Stable and unstable precipitate radii under recoil dissolution

1. The model

Consider a spherical CoSi₂ precipitate of radius R in silicon held at temperature T during Co implantation. The precipitate contains n Co atoms per unit volume. Far from it, the matrix contains dissolved Co at concentration c, with diffusion coefficient D. The results rest on four premises.

(a) The solution is dilute, c ≪ n, and the diffusion field is stationary at each radius.

(b) The interface is in local equilibrium and free of elastic stress. The Gibbs–Thomson law then gives the concentration next to it as cₑ exp(L/R). Here cₑ is the solubility at a flat interface, and L = 2γ/(n kB T) is the capillary length, with γ the interface energy and kB Boltzmann's constant. We use the form to first order in L/R, namely cₑ(1 + L/R).

(c) Recoils remove ψ Co atoms per unit interface area and time and deliver them to the far matrix. The rate ψ is independent of R and T, and irradiation does not alter D, cₑ or L.

(d) The precipitates are too sparse to affect one another or c. Until Change 6, c is imposed from outside.

Predict: which loss dominates for a small precipitate, and which for a large one?

At distance r from the centre, the stationary solution of the diffusion equation is c + [cₑ(1 + L/R) − c]R/r. Its gradient at r = R drives an inward flux D[c − cₑ(1 + L/R)]/R per unit area. Subtracting ψ gives the net gain, n dR/dt. With the abbreviations

Δ = c − cₑ,  a = ψ/D,  b = cₑL,

the growth law is

n dR/dt = (D/R)[Δ − H(R)],  H(R) = aR + b/R.  (1)

H(R) is the excess concentration that a precipitate needs in order to keep its size. The capillary term b/R dominates at small R. The recoil term aR dominates at large R, because the diffusive supply per unit area falls as 1/R while the recoil loss stays constant.

2. The two stationary radii

Predict: how many radii can be stationary at one value of c, and which of them is stable?

H has a single minimum, at Rₘ = √(b/a), with the value Δₘ = 2√(ab). An excess above Δₘ therefore meets H twice. Setting Δ = H(R) gives

ψR²/D − (c − cₑ)R + cₑL = 0,  (2)

with the roots

R± = [Δ ± √(Δ² − 4ab)]/(2a).  (3)

They are distinct and positive when

c > cₑ and (c − cₑ)² > 4ψcₑL/D.  (4)

For Δ > 0, define the survival margin M = Δ²/(4ab), so that (4) reads M > 1. The roots obey R₊ + R₋ = Δ/a and R₊R₋ = b/a, which turns (1) into

n dR/dt = −ψ(R − R₊)(R − R₋)/R².  (5)

A precipitate shrinks below R₋, grows between R₋ and R₊, and shrinks above R₊. Thus R₋ is the unstable critical radius and R₊ is the stable size. With the gap W = R₊ − R₋, linearising (5) shows that a small departure from R₊ decays with the time constant τ = nR₊²/(ψW).

If Δ < Δₘ, equation (1) gives d(R²)/dt ≤ −2D(Δₘ − Δ)/n, so every precipitate dissolves. At Δ = Δₘ the roots merge, and a precipitate just below the double root shrinks away. At imposed c, a stable size therefore exists only if (4) holds.

3. A reference state

Take T = 800 K and the following assumed parameters. All numerical results belong to this model and are not data for real CoSi₂ in silicon.

cₑ = 10¹⁷ cm⁻³
c = 1.25 × 10¹⁷ cm⁻³
n = 2.5 × 10²² cm⁻³
D = 10⁻⁸ cm²/s
L = 1 nm
ψ = 10¹⁴ cm⁻² s⁻¹

The excess Δ = 2.50 × 10¹⁶ cm⁻³ lies above the threshold Δₘ = 2.00 × 10¹⁶ cm⁻³, with M = 1.56. Equation (3) gives R₊ = 20 nm and R₋ = 5 nm, on either side of Rₘ = 10 nm. The relaxation time is τ = 667 s.

Solving the flux balance with the full exponential of premise (b) gives 19.8 nm and 5.65 nm instead. The linear form is kept in everything below.

4. A rule for the response

Predict: if H is raised slightly at fixed Δ, do the two radii move in the same direction?

H slopes downward at R₋ and upward at R₊, so raising it moves the two crossings toward each other. Raising Δ moves them apart.

For the size of the shift, differentiate Δ = aR + b/R:

(aR − b/R) δln R = δΔ − R δa − δb/R.

At the roots, b/R± = aR∓, so the bracket on the left equals ±aW. Dividing by a and using Δ/a = R₊ + R₋ gives

δln R± = ±[(R₊ + R₋) δln Δ − R± δln a − R∓ δln b]/W.  (6)

Call S = d ln R/d ln p the sensitivity of a radius to a parameter p. When p is multiplied by k, the estimate to first order in the logarithms is that the radius is multiplied by exp(S ln k). Each change below starts from the reference state, and Changes 1 to 4 use k = 1.2. The estimate from (6) is then compared with the calculation from (3).

Change 1. More recoils at the same Co concentration

Multiply ψ by k, for example by adding a Si beam that brings no Co.

Predict: does R₊ fall by more or by less than in inverse proportion to ψ?

Without capillarity the stable radius would be Δ/a, which is inversely proportional to ψ. With capillarity, a smaller precipitate spends more of the excess on b/R and has less left to balance the recoils. So R₊ must fall by more.

Equation (6) gives S = −R₊/W = −1.33 for R₊ and S = R₋/W = 0.333 for R₋.

R₊: estimate 15.7 nm, calculation 15.4 nm.
R₋: estimate 5.31 nm, calculation 5.40 nm.

The margin varies as 1/ψ, so the stable size is lost when ψ reaches 1.56 times its reference value. Doubling ψ dissolves every precipitate. The stable radius does not go to zero on the way: it meets R₋ at 2b/Δ = 8 nm, where W vanishes and the sensitivities diverge.

The excess H(R) that a precipitate needs to keep its size is plotted against R for three recoil rates, with D, cₑ and L at their reference values; a precipitate grows only where its curve lies below the line Δ = 2.50 × 10¹⁶ cm⁻³. At the reference ψ, the curve crosses this line at R₋ = 5 nm and R₊ = 20 nm. At 1.56 times that rate it only touches the line, at 8 nm, and with ψ doubled it lies above the line at every radius.

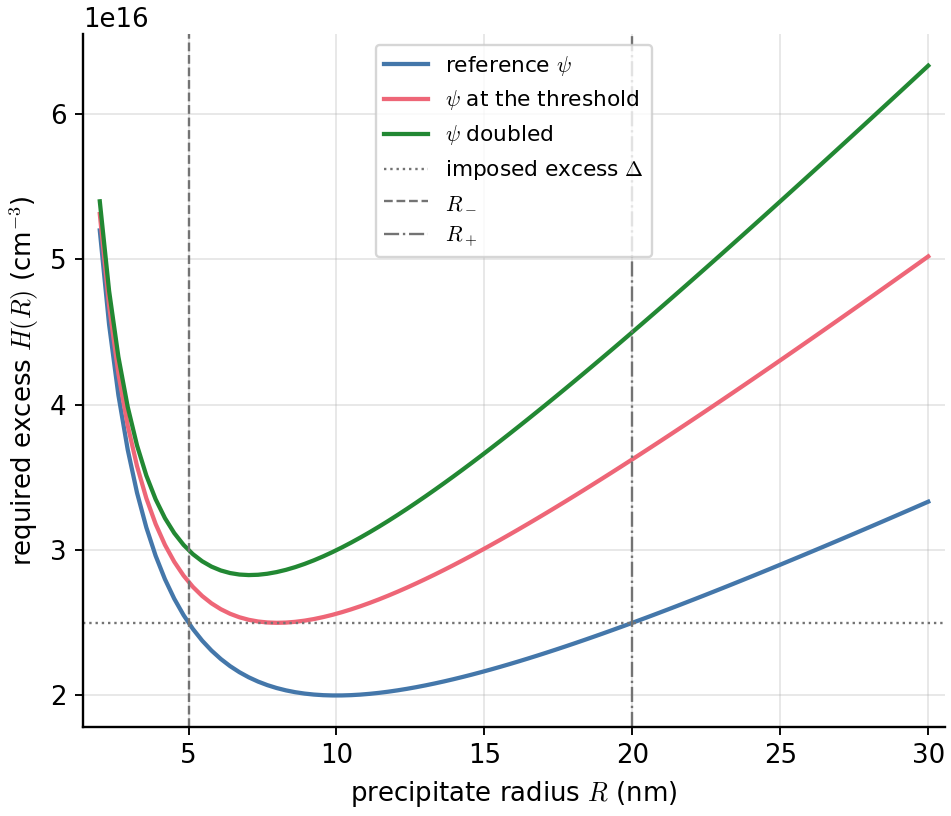

Change 2. More dissolved Co at the same recoil rate

Multiply Δ by k, which raises c itself by 4.0 %.

Predict: which radius has the larger relative response to a small change of Δ?

The product R₊R₋ = b/a does not contain Δ. One radius must therefore rise by the same factor by which the other falls, and the sensitivities are equal and opposite. Equation (6) gives S = ±(R₊ + R₋)/W = ±1.67 for R±.

R₊: estimate 27.1 nm, calculation 26.2 nm.
R₋: estimate 3.69 nm, calculation 3.82 nm.

The sensitivity to c is larger than that to Δ by the factor c/Δ = 5. In the opposite direction, a fall of c by 4.0 % brings Δ down to Δₘ and removes the stable size.

Change 3. A higher interface energy

Multiply γ, and with it L and b, by k.

Predict: which radius moves farther in nanometres, and which in proportion to its size?

The sum R₊ + R₋ = Δ/a does not contain b. The two radii therefore approach each other by equal distances, and the smaller one changes more in proportion. Equation (6) gives S = −R₋/W = −0.333 for R₊ and S = R₊/W = 1.33 for R₋.

R₊: estimate 18.8 nm, calculation 18.5 nm.
R₋: estimate 6.38 nm, calculation 6.48 nm.

The margin falls to 1.30, as in Change 1, because M depends on the product ab. Equal margins thus allow different stable sizes.

Change 4. A stronger Co beam

The Co beam supplies both recoils and solute, so two more premises are needed. Let ψ be proportional to the beam flux Φ. Let the implanted Co, deposited with a fixed depth profile, diffuse in a steady state to distant flat sinks at which its concentration is cₑ. The diffusion equation is linear, so the excess at the precipitate is Δ = G/D, where G is proportional to Φ and otherwise set by the geometry. Equation (1) becomes

n dR/dt = G/R − ψ − DcₑL/R².  (7)

Now multiply Φ by k.

Predict: Change 1 shrinks the stable precipitate and Change 2 enlarges it. Which wins?

Both G and ψ gain the factor k. Dividing the stationary form of (7) by k shows that this is equivalent to dividing L by k. The effect is Change 3 in reverse, and the supply wins. The sensitivities are S = R₋/W = 0.333 for R₊ and S = −R₊/W = −1.33 for R₋.

R₊: estimate 21.3 nm, calculation 21.0 nm.
R₋: estimate 3.92 nm, calculation 3.96 nm.

As Φ increases further, R₊ approaches the ceiling G/ψ = 25 nm. The margin is proportional to Φ, so here it is a weaker beam that destroys the precipitates: the stable size is lost at 0.640 times the reference flux.

Change 5. A hotter wafer under the same beam

Keep the premises of Change 4. Let D vary as exp[−Ed/(kB T)] and cₑ as exp[−Es/(kB T)], with an assumed diffusion energy Ed = 1.0 eV and an assumed solution energy Es = 0.5 eV. Keep γ and n constant, so that L varies as 1/T. Raise T by δT = 10 K.

Predict: faster diffusion lowers a = ψ/D. Does the stable precipitate grow?

It shrinks. Faster diffusion also drains Co to the sinks, and Δ falls by the same factor as a. In (7), G and ψ are unchanged, and temperature enters through the product DcₑL. Its logarithmic derivative is

θ = d ln(DcₑL)/dT = (Ed + Es − kB T)/(kB T²) = 0.0259 K⁻¹.

Since θ is positive, heating acts like Change 3, with ln k replaced by θ δT. Hence d ln R₊/dT = −θR₋/W and d ln R₋/dT = θR₊/W.

R₊: estimate 18.3 nm, calculation 17.7 nm.
R₋: estimate 7.07 nm, calculation 7.30 nm.

The stable size is lost when DcₑL has grown by the reference margin 1.56, which takes a temperature rise of 17.6 K.

In each of the five calculated cases the old R₊ lies above the new R₋. By (5), a precipitate that sat at the old stable radius therefore moves to the new one.

Change 6. A fixed amount of Co

Return to the reference state, remove the sinks, and replace the Co beam by a Si beam that gives the same ψ. In place of premise (d), let N equal precipitates per unit volume share one far concentration c. For a small volume fraction, the conserved Co content is

C = c + (4π/3)nNR³.  (8)

An assumed N = 10¹⁴ cm⁻³ gives a volume fraction of 0.335 %. The precipitates then hold 670 times as much Co as the matrix. Now double ψ.

Predict: this dissolved every precipitate in Change 1. Does it do so now?

It does not, because a slight shrinkage releases enough Co to raise c to the new balance. If R hardly moves, Δ must rise by the added recoil term aR₊, to an estimated 4.50 × 10¹⁶ cm⁻³.

For the calculation, put c = cₑ + aR + b/R into (8). Differentiating at fixed C, at the reference radius R₊, gives

d ln R/d ln ψ = −aR₊/(aW + 4πnNR₊³) = −7.96 × 10⁻⁵.

For N → 0 this reduces to the result of Change 1. Solving (8) with ψ doubled gives a fractional decrease in radius of 7.96 × 10⁻⁵ and an excess of 4.50 × 10¹⁶ cm⁻³. The response has passed from the radius to the concentration.

Predict: at fixed Co content, is it a rise or a fall of ψ that makes the equal sizes unstable?

Give the precipitates small departures δRᵢ from their common radius R. With H′ = a − b/R², equation (1) gives

n d(δRᵢ)/dt = (D/R)(δc − H′ δRᵢ).

By (8), δc is −4πnNR² times the mean departure, so the mean decays at the rate D(H′ + 4πnNR²)/(nR). In the difference between two radii δc cancels, and that difference decays at the rate DH′/(nR).

Both rates are positive when H′ > 0, that is, when R > Rₘ = √(DcₑL/ψ). The common radius must therefore still be the larger root of (2). Doubling ψ lowers Rₘ to 7.07 nm, and the equal sizes remain stable. Reducing ψ below 0.250 times its reference value lifts Rₘ above R. Size differences then grow, and the larger precipitates gain Co at the expense of the smaller ones.